The meeting point of the three curves in (a) isn't a balance between band and tilt, so it doesn't tell you that the peak stays at $E_0$. They meet there because each logarithm is set to zero at $E_0$. What decides the peak is how the curves slope.

These are model emission bands. $N_E$ is the number of photons per eV. $F$ is what you plot if you measure photons per nm and relabel only the axis in energy. Equal wavelength steps cover more energy towards the blue, which gives $F \propto E^2 N_E$.

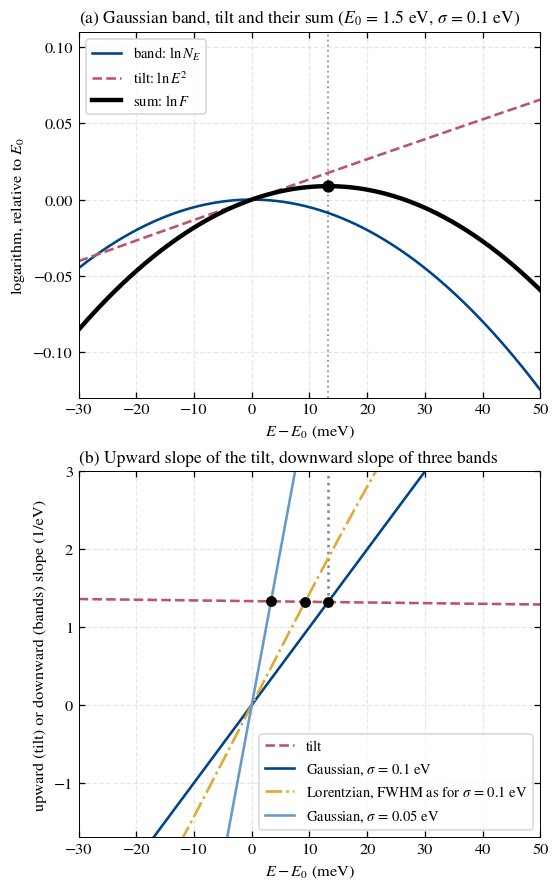

**1. The thin blue curve in (a).** This is the true band, a Gaussian of standard deviation $\sigma$. At $E_0$ its top is level.

**2. The dashed line in (a).** The factor $E^2$ is still rising at $E_0$, so the black sum must rise there too. Its peak has to lie further right. From 0 to 50 meV the dashed line gains about 0.065, a slope of $0.065/0.050\ \text{eV} \approx 1.3\ \text{eV}^{-1}$.

**3. The blue line in (b).** Now look for that 1.3 on the vertical axis: it's the nearly level dashed line. The blue line shows how steeply the band falls. Where the two cross, rise and fall cancel, and the dotted line marks the same energy as the black peak in (a). This crossing is the balance you were looking for.

**4. The light blue line.** Halving $\sigma$ makes the line four times as steep, because a Gaussian's downward slope is $(E-E_0)/\sigma^2$. Compare the dots on the two solid lines: the shift drops to about a quarter, not a half.

**5. The dash-dotted line.** This Lorentzian has the same full width at half maximum as the broader Gaussian, yet its dot sits elsewhere. Its line is steeper through zero, which means a more sharply curved top. So the half-maximum width alone can't give you the correction.

With real data, multiply the background-corrected photons per nm by $\lambda^2$ first, then look for the peak in photons per eV.